\textbf{Student.} A $3j$ symbol has six arguments. How can five integers address its stored value?

\textbf{Lecturer.} The projections sum to zero, which leaves five independent arguments. Symmetry then limits the squares we need. Take integers or half-integers with $|m_i|\le j_i$, $j_i-m_i$ integer, $m_1+m_2+m_3=0$, the triangle condition, and integer $J=j_1+j_2+j_3$. Define the Regge square
\begin{equation}
R=\begin{pmatrix}
-j_1+j_2+j_3 & j_1-j_2+j_3 & j_1+j_2-j_3\\
j_1-m_1 & j_2-m_2 & j_3-m_3\\
j_1+m_1 & j_2+m_2 & j_3+m_3
\end{pmatrix}.
\end{equation}
Its entries are non-negative integers, and every row and column sums to $J$. Conversely, such a square returns $2j_i=R_{2i}+R_{3i}$ and $2m_i=R_{3i}-R_{2i}$.

\textbf{Student.} Permuting columns permutes the angular momenta. Why may I permute rows, which mix $j$ with $m$?

\textbf{Lecturer.} Start from Racah's formula in the Condon--Shortley convention:
\begin{equation}
\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&m_3\end{pmatrix}
=(-1)^{j_1-j_2-m_3}\sqrt{\frac{\prod_{i,k}R_{ik}!}{(J+1)!}}\;\sum_k\frac{(-1)^k}{D_k},
\end{equation}
\begin{equation}
\begin{aligned}
D_k={}&k!\,(j_3-j_1-m_2+k)!\,(j_3-j_2+m_1+k)!\\
&\times(j_1+j_2-j_3-k)!\,(j_1-m_1-k)!\,(j_2+m_2-k)!,
\end{aligned}
\end{equation}
where $k$ runs over the integers that make all six factorial arguments non-negative. Now write $R=\sum_\sigma n_\sigma P_\sigma$, with the six $3\times3$ permutation matrices $P_\sigma$ and non-negative integers $n_\sigma$. Label each matrix by its occupied cells. The even ones have
\begin{equation}
n_{13,21,32}=k,\quad n_{11,22,33}=j_3-j_1-m_2+k,\quad n_{12,23,31}=j_3-j_2+m_1+k,
\end{equation}
and the odd ones have
\begin{equation}
n_{13,22,31}=j_1+j_2-j_3-k,\quad n_{12,21,33}=j_1-m_1-k,\quad n_{11,23,32}=j_2+m_2-k.
\end{equation}
Once $k$ is chosen, cells 13, 21 and 32 force the odd numbers; cells 11 and 12 then force the other two even ones. Adding the numbers that meet in each remaining cell reproduces $R_{22},R_{23},R_{31},R_{33}$. So Racah's sum runs over all such decompositions.

\textbf{Student.} The phase in front still singles out particular columns.

\textbf{Lecturer.} Let $n_-$ be the sum of the three odd numbers. Then $n_-=R_{13}+R_{21}+R_{32}-3k$, so $(-1)^k=(-1)^{R_{13}+R_{21}+R_{32}}(-1)^{n_-}$. The phase exponent becomes
\begin{equation}
j_1-j_2-m_3+R_{13}+R_{21}+R_{32}=3j_1+j_2-j_3+2m_2 .
\end{equation}
Subtracting $J$ leaves $2j_1-2j_3+2m_2$. Since $2m_2$ and $2j_2$ have equal parity, this has the parity of $2J-4j_3$, which is even. Therefore
\begin{equation}
\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&m_3\end{pmatrix}
=(-1)^J\sqrt{\frac{\prod_{i,k}R_{ik}!}{(J+1)!}}\sum_{\{n_\sigma\}}\frac{(-1)^{n_-}}{\prod_\sigma n_\sigma!}.
\end{equation}
Transposing $R$ preserves the parity of each permutation, so the symbol is unchanged. An odd permutation of rows or columns exchanges the even and odd classes. Because all $n_\sigma$ sum to $J$, it multiplies the symbol by $(-1)^J$. Even permutations leave it unchanged. These are the $3!\times3!\times2=72$ symmetries.

\textbf{Student.} Then put the smallest entry $S$ in the corner. But the largest entry $L$ might be in neither its row nor its column.

\textbf{Lecturer.} Suppose $S$ is at $(1,1)$ and a largest entry is at $(2,2)$, after permutations. Equating the sums of row 1 and column 2 gives
\begin{equation}
S+R_{13}=L+R_{32}.
\end{equation}
Since $R_{32}\ge S$, we get $R_{13}\ge L$, hence $R_{13}=L$. A largest entry therefore also shares a line with $S$. A transposition, if needed, and a column exchange put it at $(1,2)$. If all entries are equal, $(1,2)$ already holds a largest one.

Now name $X=R_{21}$, $B=R_{22}$ and $T=R_{33}$. The equal line sums fix the rest:
\begin{equation}
R=\begin{pmatrix}
S&L&X+B-T\\
X&B&S+L-T\\
L+B-T&S+X-T&T
\end{pmatrix},\qquad J=L+X+B+S-T.
\end{equation}

\textbf{Student.} You named them, but you haven't ordered them.

\textbf{Lecturer.} The order follows from the extremes. First, $L\ge X$ and $B\ge S$ by the choice of $L$ and $S$. Next, $X-T=R_{32}-S\ge0$, and $T-B=L-R_{31}\ge0$. Hence
\begin{equation}
L\ge X\ge T\ge B\ge S\ge0 .
\end{equation}
Conversely, every such quintuple gives a valid square, since the four composite entries are $B+(X-T)$, $S+(L-T)$, $B+(L-T)$ and $S+(X-T)$, all non-negative.

\textbf{Student.} I can still exchange rows 2 and 3 without moving $S$ or $L$. Doesn't that spoil uniqueness?

\textbf{Lecturer.} It gives a second ordered quintuple,
\begin{equation}
(L,X',T',B',S)=(L,\;L+B-T,\;S+L-T,\;S+X-T,\;S),
\end{equation}
whose successive differences are $T-B$, $B-S$, $L-X$ and $X-T$. The two quintuples coincide when $B-S=X-T$ and $T-B=L-X$. Otherwise one symbol has two addresses, whose values differ by the factor $(-1)^J$. We fill both, so either arrangement retrieves the right value. For a single address per pair, take the smaller index.

\textbf{Student.} And the index itself?

\textbf{Lecturer.} List the quintuples lexicographically, comparing $L$ first, then $X,T,B,S$. The number of weakly decreasing $r$-tuples with entries from $0$ to $a-1$ is $\binom{a+r-1}{r}$: adding $r-1,r-2,\ldots,0$ to the entries turns them into a subset of $r$ distinct integers from a set of $a+r-1$.

Quintuples with a smaller first entry number $\binom{L+4}{5}$. With $L$ equal and a smaller second entry there are $\binom{X+3}{4}$. The next stages contribute $\binom{T+2}{3}$, $\binom{B+1}{2}$ and $S$. Counting from one,
\begin{equation}
I=\binom{L+4}{5}+\binom{X+3}{4}+\binom{T+2}{3}+\binom{B+1}{2}+S+1 .
\end{equation}
This is a one-to-one numbering of the ordered quintuples. Up to a largest entry $\Lambda$ the table has
\begin{equation}
N(\Lambda)=\binom{\Lambda+5}{5},\qquad \lim_{\Lambda\to\infty}\frac{N(\Lambda)}{\Lambda^5}=\frac1{120}.
\end{equation}

\textbf{Student.} With two addresses per symbol, shouldn't the growth be halved?

\textbf{Lecturer.} For the number of pairs, yes. A self-paired quintuple is fixed by $S$, $B-S$ and $T-B$, so there are at most $(\Lambda+1)^3$ of them. The pairs therefore grow as $\Lambda^5/240$, while the directly indexed table grows as $\Lambda^5/120$.

\textbf{Student.} Does the method carry over to $6j$ symbols?

\textbf{Lecturer.} Yes, with a different array. For $\left\{\begin{smallmatrix}a&b&c\\d&e&f\end{smallmatrix}\right\}$ let $\alpha_i$ be the four triad sums $a+b+c$, $a+e+f$, $d+b+f$, $d+e+c$, and $\beta_k$ the sums $a+b+d+e$, $a+c+d+f$, $b+c+e+f$. Racah's formula reads
\begin{equation}
\left\{\begin{matrix}a&b&c\\d&e&f\end{matrix}\right\}
=\sqrt{\frac{\prod_{i,k}(\beta_k-\alpha_i)!}{\prod_i(\alpha_i+1)!}}
\sum_t\frac{(-1)^t(t+1)!}{\prod_i(t-\alpha_i)!\prod_k(\beta_k-t)!}.
\end{equation}
It is invariant under $4!\times3!=144$ permutations. Sort $\alpha_1\ge\alpha_2\ge\alpha_3\ge\alpha_4$ and $\beta_1\le\beta_2\le\beta_3$, and form the non-negative integers
\begin{equation}
(n_1,\ldots,n_6)=(\beta_1-\alpha_1,\beta_2-\beta_1,\beta_3-\beta_2,\alpha_1-\alpha_2,\alpha_2-\alpha_3,\alpha_3-\alpha_4).
\end{equation}
Each argument occurs in two $\alpha_i$ and two $\beta_k$, so $\sum_i\alpha_i=\sum_k\beta_k$. This gives
\begin{equation}
\alpha_1=3n_1+2n_2+n_3+3n_4+2n_5+n_6,
\end{equation}
and the six integers fix the sorted array. Their partial sums $y_k=n_1+\cdots+n_k$ are ordered, so the same counting gives $I_{6j}=1+\sum_{k=1}^{6}\binom{y_k+k-1}{k}$.

\textbf{Student.} Show me one lookup for R-matrix electron scattering on Fe$^+$.

\textbf{Lecturer.} Consider Fe$^+$ ions in a plasma used to sputter an iron film. In our model calculation every angular momentum in a stored symbol is at most an assumed cutoff of 12. Entries $j_i\pm m_i$ are at most $2j_i$, and the triangle condition gives $j_1+j_2-j_3\le2\min(j_1,j_2)$, with the same bound for the other top entries. Thus $\Lambda=$ 24 suffices, and the table has 118755 addresses. With 8 bytes per value it occupies 950 kB, where 1 kB is $10^3$ bytes.

The full count $N(\Lambda)$ lies above its leading term for large $\Lambda$ throughout the plotted range, and on the logarithmic axes the gap closes as $\Lambda$ grows. The vertical line marks our $\Lambda=$ 24, where the table is still 1.79 times as large as the leading term suggests.

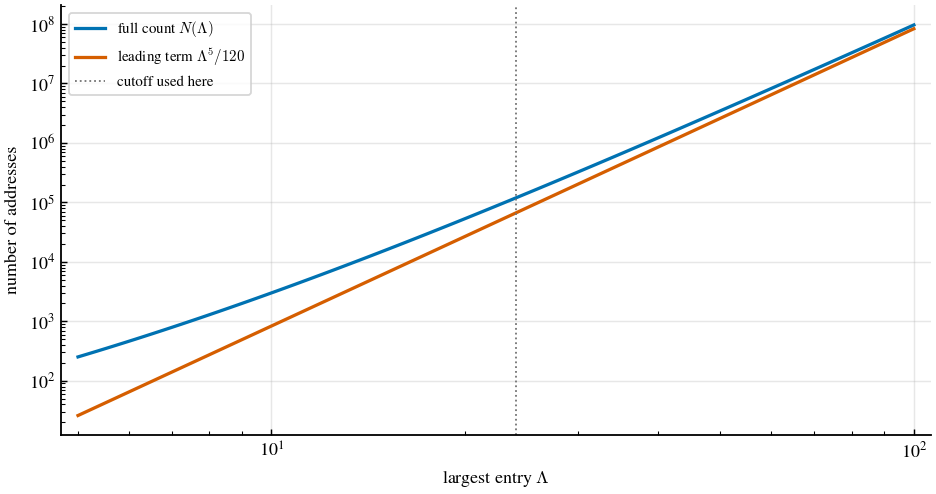

Take a target orbital with $\ell=2$, a multipole of rank 4 and a continuum wave with $\ell=4$. The integral $\int Y_{2,1}Y_{4,-3}Y_{4,2}\,d\Omega$ contains the symbol with these projections. Exchanging rows 1 and 2 of its square gives
\begin{equation}
\begin{pmatrix}6&2&2\\1&7&2\\3&1&6\end{pmatrix}
\longrightarrow
\begin{pmatrix}1&7&2\\6&2&2\\3&1&6\end{pmatrix},
\qquad (L,X,T,B,S)=(7,6,6,2,1).
\end{equation}
The address is $I=$ 649. Exchanging the lower two rows gives $(7,3,2,1,1)$ at address 484. Here $J=10$, so neither exchange changes the sign, and both addresses return
\begin{equation}
\begin{pmatrix}2&4&4\\1&-3&2\end{pmatrix}
=\begin{pmatrix}9/2&3/2&4\\-3/2&-1/2&2\end{pmatrix}
=\text{0.1946}.
\end{equation}